\section*{Desorption of water through a mobile precursor}

\paragraph{Result.}
Water chemisorbed on a fraction $\theta$ of the Lewis sites of an oxide enters a mobile second-layer precursor at the rate $k_p\theta$ per site. The precursor desorbs with rate constant $k_d$ or is recaptured with rate constant $k_a(1-\theta)$. The desorption rate per site is
\begin{equation}
r=\frac{k_p\theta}{1+q},\qquad q=\frac{k_a}{k_d}(1-\theta).
\label{rate}
\end{equation}
With $k_i=\nu_i e^{-E_i/k_BT}$ and constant $\nu_i$, the apparent energy at fixed $\theta$ is
\begin{equation}
E_{\rm app}=-\frac{\partial\ln r}{\partial(1/k_BT)}
=E_p+\frac{q}{1+q}(E_d-E_a).
\label{energy}
\end{equation}
For $q\gg1$, $r\simeq(k_pk_d/k_a)\,\theta/(1-\theta)$ and $E_{\rm app}\simeq E_p+E_d-E_a$.

Premises: the precursor is in steady state, has coverage $\theta_p\ll\theta$, blocks no sites and samples them at random; molecules do not interact, and none arrive from the gas.

\paragraph{Question.}
A model oxide has the assumed values $E_p=$ 0.9 eV, $E_d=$ 0.45 eV, $E_a=$ 0.25 eV, $\nu_a/\nu_d=$ 0.1 and $\nu_p/\nu_d=$ 1. It starts at 400 K and $\theta=$ 0.5. How does $r$ respond to each change below, made alone? The inner saddle separates the chemisorbed state from the precursor, the outer saddle the precursor from the gas. Energy shifts are $\delta=$ 0.05 eV.

\paragraph{Reasoning.}
\begin{itemize}
\item[(a)] \emph{Coverage raised to 0.8.} More molecules enter the precursor and fewer empty sites recapture them. The rate rises more than in proportion to $\theta$.
\item[(b)] \emph{Precursor well deepened by $\delta$.} $E_d$ and $E_a$ rise equally, so $k_a/k_d$ and $r$ stay unchanged.
\item[(c)] \emph{Inner saddle raised by $\delta$.} $E_p$ and $E_a$ rise equally. Entry and recapture slow by the same factor; the rate falls, but the fall vanishes as $q\to\infty$.
\item[(d)] \emph{Outer saddle raised by $\delta$.} $E_d$ alone rises. The rate falls, by the full factor $e^{-\delta/k_BT}$ as $q\to\infty$.
\item[(e)] \emph{Temperature raised to 410 K.} Here $E_d>E_a$, so $E_{\rm app}>0$ and the rate rises.
\end{itemize}

\paragraph{Calculation.}
Initially $q=$ 16.6. The table gives the new rate divided by the old one, from the limiting law and from (\ref{rate}).

\begin{center}
\begin{tabular}{lcc}
Change & Limit $q\to\infty$ & Full result\\ \hline
(a) coverage & 4 & 3.69\\
(b) precursor well & 1 & 1\\
(c) inner saddle & 1 & 0.843\\
(d) outer saddle & 0.234 & 0.245\\
(e) temperature & 2.18 & 2.16
\end{tabular}
\end{center}

\paragraph{Proof.}
The steady precursor balance is
\begin{equation}
k_p\theta=\left[k_d+k_a(1-\theta)\right]\theta_p .
\end{equation}
Solving for $\theta_p$ and inserting it in $r=k_d\theta_p$ gives (\ref{rate}). Moreover $\theta_p/\theta<k_p/k_d$, which is below 0.001 for every change in the table.

At fixed $\theta$, $q\propto e^{(E_d-E_a)/k_BT}$. Differentiating $\ln r=\ln k_p+\ln\theta-\ln(1+q)$ with respect to $1/k_BT$ gives (\ref{energy}). Differentiating it with respect to $\ln\theta$ at fixed $T$ gives
\begin{equation}
\frac{\partial\ln r}{\partial\ln\theta}=1+\frac{(k_a/k_d)\,\theta}{1+q}>1,
\end{equation}
which proves (a).

Let $x=e^{\delta/k_BT}>1$. Change (c) replaces $k_p$ by $k_p/x$ and $q$ by $q/x$; change (d) replaces $q$ by $qx$. Hence
\begin{equation}
\frac{r_c}{r}=\frac{1+q}{x+q},\qquad
\frac{r_d}{r}=\frac{1+q}{1+qx}.
\end{equation}
Both ratios are below 1, and they tend to 1 and $1/x$ as $q\to\infty$. Since
\begin{equation}
(1+qx)-(x+q)=(q-1)(x-1),
\end{equation}
the outer saddle has the stronger effect whenever $q>1$, that is, when recapture is more likely than desorption.

Raising the inner saddle is compared with raising the outer saddle by the same $\delta=$ 0.05 eV, at 400 K and fixed $\theta$, for a range of initial $q$. The two curves cross at $q=1$: below it the inner saddle lowers the rate more, above it the outer saddle does. The model oxide, with $q=$ 16.6, lies well on the side where the outer saddle matters more.

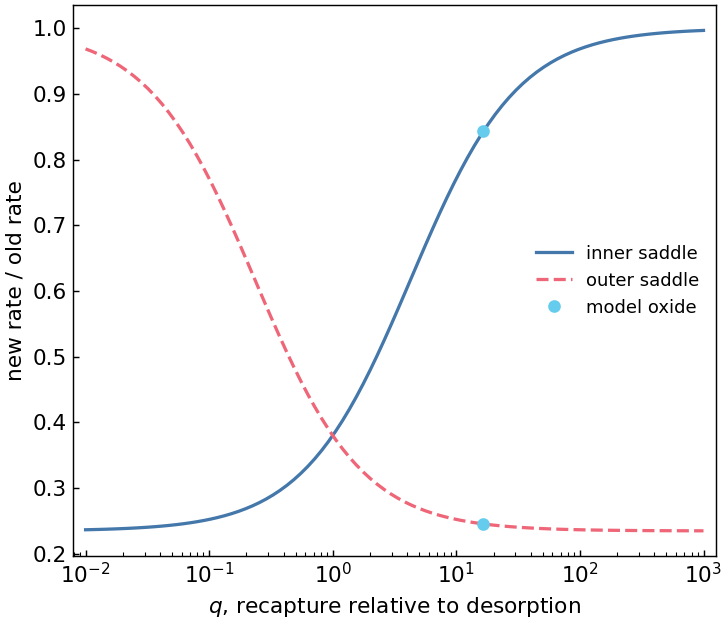

